\section*{Can any polysilicon fill bring this input-output ring within its density target?}

\textbf{Question.} My input-output ring is a closed chain of an even number $N$ of equal tiles. Driver tiles, all with the same polysilicon density, alternate with sparse gap tiles, also all alike. Density means area fraction, and the effective density of a tile is the weighted average of the densities around it that governs its polishing.

I have readings from five versions of the ring. In each, every gap tile received added fill density $s$ and the driver tiles received none. The reading $y$ is the mean effective density of the driver tiles minus that of the gap tiles. The numbers are made up for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{cc}
fill $s$ & reading $y$\\ \hline
0 & 0.288\\
0.05 & 0.249\\
0.10 & 0.219\\
0.15 & 0.187\\
0.20 & 0.148
\end{tabular}
\end{center}

Each $y$ has an independent, zero-mean error with standard deviation $\sigma=0.003$, rounding included. The $s$ values come from the layout, and I take them as free of error.

The layout rules allow at most $s=0.25$ in a gap tile. I need the largest and smallest effective densities in the ring to differ by no more than 0.10. Can a cleverer pattern do it, perhaps with uneven fill or some fill in the driver tiles? And what do the readings say about the ring itself?

\bigskip
\textbf{Answer.} Under the model below, the readings rule out every pattern within your cap, by 5.0 standard errors. The proof is a lower bound from linear-programming duality, and your readings measure the two parameters in it.

\subsection*{A bound on every fill pattern}

Let $r$ be the vector of tile densities before fill and $f$ the added fill, with $0\le f_j\le s_j$ and $r_j+s_j\le 1$. The effective densities are $\rho=M(r+f)$, where $M$ has nonnegative entries. Take any two probability vectors $u,v$, meaning nonnegative entries that sum to 1. A weighted mean cannot exceed the maximum or fall below the minimum, so
\begin{equation}
\max_i\rho_i-\min_i\rho_i\;\ge\;(u-v)\cdot M(r+f).
\end{equation}
The fill enters the right side as $-f\cdot M^{T}(v-u)$. Its smallest value is reached with full fill where $M^{T}(v-u)$ is positive and none elsewhere. With $[x]_+=\max(x,0)$ taken entry by entry,
\begin{equation}
\max_i\rho_i-\min_i\rho_i\;\ge\;(u-v)\cdot Mr-s\cdot\left[M^{T}(v-u)\right]_+ .
\end{equation}
Each trial pair $u,v$ therefore proves a bound that no allowed fill can beat. The best pair gives the smallest possible range $R^*$ itself:
\begin{equation}
R^*=\max_{u,v}\left\{(u-v)\cdot Mr-s\cdot\left[M^{T}(v-u)\right]_+\right\}.
\end{equation}
This follows from the minimax theorem, because $(u-v)\cdot M(r+f)$ is affine in $f$ and linear in $(u,v)$, and both sets are convex and compact.

\subsection*{The bound for your ring}

I assume that the weight between two tiles depends on their offset $k$ along the ring alone: $M_{ij}=m_{(j-i)\bmod N}$, with $m_k\ge0$ and $\sum_k m_k=1$. Let $q$ be the sum of $m_k$ over odd $k$. It is the share of the weight in a tile's effective density that falls on tiles of the other kind. I take $q<1/2$.

Let $x_j=+1$ on driver tiles and $-1$ on gap tiles. An odd offset flips the sign of $x$ and an even one keeps it, so
\begin{equation}
M^{T}x=Bx,\qquad B=1-2q>0 .
\end{equation}
Choose $u$ uniform over the driver tiles and $v$ uniform over the gap tiles. Then $u-v=(2/N)x$. Write $D$ for the driver density minus the gap density before fill. The first term of the bound is $BD$. The vector $M^{T}(v-u)$ equals $+2B/N$ on each of the $N/2$ gap tiles and $-2B/N$ on each driver tile. With allowance $s$ in every gap tile,
\begin{equation}
\max_i\rho_i-\min_i\rho_i\;\ge\;B(D-s).
\end{equation}

Now fill each gap tile by $s\le D$ and leave the driver tiles alone. All driver tiles then share one effective density and all gap tiles share another, and the two differ by $B(D-s)$. The bound is attained, so
\begin{equation}
R^*(s)=B(D-s),\qquad 0\le s\le D .
\end{equation}

This answers both of your layout ideas:
\begin{itemize}
\item Allowance in the driver tiles has coefficient zero in the bound, so using it cannot lower $R^*$.
\item If the gap allowances differ, their mean takes the place of $s$ in the bound. Uneven fill under the same cap therefore cannot beat $B(D-s)$.
\end{itemize}

\subsection*{Inferring the parameters}

Your reading is $(u-v)\cdot\rho$ for this same pair $u,v$, so its model value is $y=B(D-s)$, a straight line in $s$. Let $\bar s,\bar y$ be the means of the $n=5$ points and $S=\sum_k(s_k-\bar s)^2$. Least squares gives
\begin{equation}
B=-\frac{1}{S}\sum_k(s_k-\bar s)\,y_k,\qquad q=\frac{1-B}{2},\qquad D=\bar s+\frac{\bar y}{B}.
\end{equation}
The data yield $B=0.684$, and hence
\begin{equation}
q=0.158\pm0.009,\qquad D=0.419\pm0.009,
\end{equation}
with the errors derived below. The sum of squared residuals divided by $\sigma^2$ is 2.9, below its expected value of $n-2=3$.

The readings depend on $B$ and $D$ alone. They therefore leave undetermined how $q$ is divided among the odd offsets and how $1-q$ is divided among the even ones. They also leave the absolute density level undetermined, since adding a constant to every $r_j$ leaves $D$ unchanged.

\subsection*{How the data errors carry through}

The errors of $\bar y$ and $B$ are uncorrelated, because their covariance is proportional to $\sum_k(s_k-\bar s)=0$. Their variances are
\begin{equation}
\mathrm{var}(\bar y)=\frac{\sigma^2}{n},\qquad \mathrm{var}(B)=\frac{\sigma^2}{S}.
\end{equation}
The error of $q$ is half that of $B$. For the rest, let $s_T$ be the allowance at which $R^*$ equals a target $T$:
\begin{equation}
s_T=\bar s+\frac{\bar y-T}{B},\qquad
\delta s_T=\frac{\delta\bar y-(s_T-\bar s)\,\delta B}{B},
\end{equation}
to first order in the errors. Therefore
\begin{equation}
\sigma_{s_T}=\frac{\sigma}{B}\sqrt{\frac1n+\frac{(s_T-\bar s)^2}{S}} .
\end{equation}
Setting $T=0$ gives $s_T=D$ and the error of $D$ quoted above.

The errors of $q$ and $D$ are linked, since $\delta B$ enters both. Their correlation coefficient is
\begin{equation}
\frac{D-\bar s}{\sqrt{S/n+(D-\bar s)^2}}=0.976.
\end{equation}
For the range at a chosen allowance, it is simplest to return to the uncorrelated pair:
\begin{equation}
R^*(s)=\bar y-B(s-\bar s),\qquad
\sigma_{R^*}=\sigma\sqrt{\frac1n+\frac{(s-\bar s)^2}{S}} .
\end{equation}

\subsection*{The verdict}

At your cap of $s=0.25$, which lies below the inferred $D$,
\begin{equation}
R^*=0.1156\pm0.0031.
\end{equation}
Combining the errors of $q$ and $D$ as if they were independent would have given $\pm0.0070$, which is too large.

The smallest attainable range exceeds your target of 0.10 by 5.0 standard errors. To reach the target, the gap tiles need an allowance of
\begin{equation}
s_T=0.273\pm0.005.
\end{equation}
With that much room, equal fill in all gap tiles and none in the driver tiles attains it.

The smallest attainable range $R^*$ is plotted against the gap-tile allowance $s$, with $B=0.684$ and $D=0.419$ held at their fitted values; the points are your readings $y$, which have the same model line. At your cap of $s=0.25$ the line is still above the target of 0.10, and it comes down to the target only at $s=0.273$, beyond the cap.

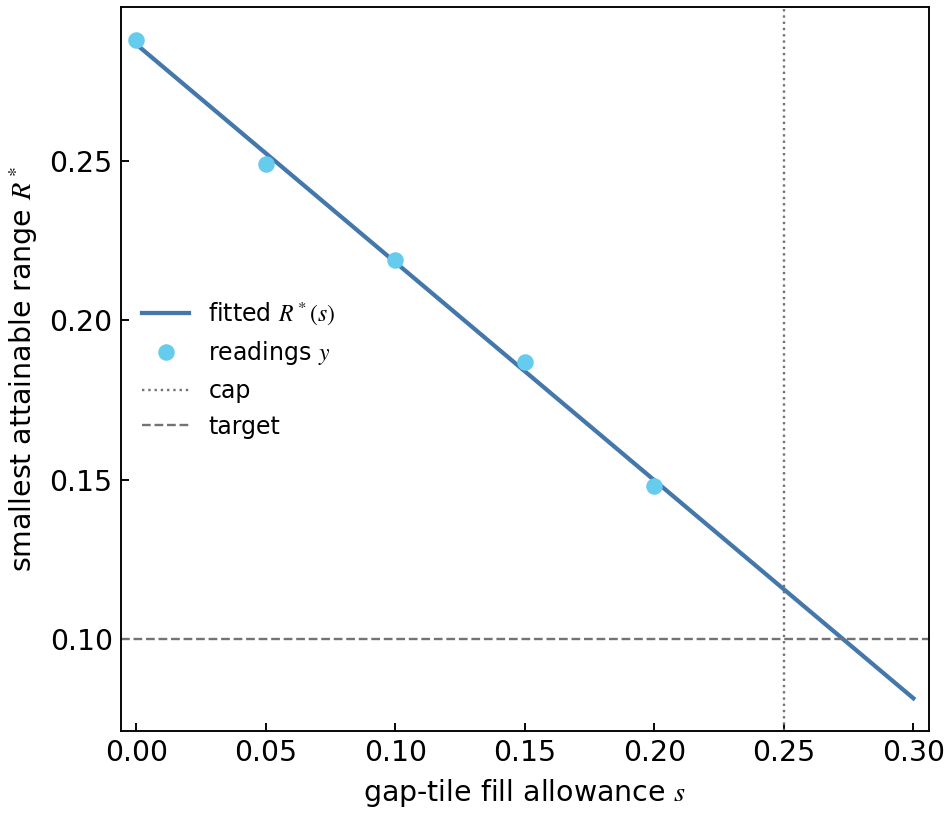

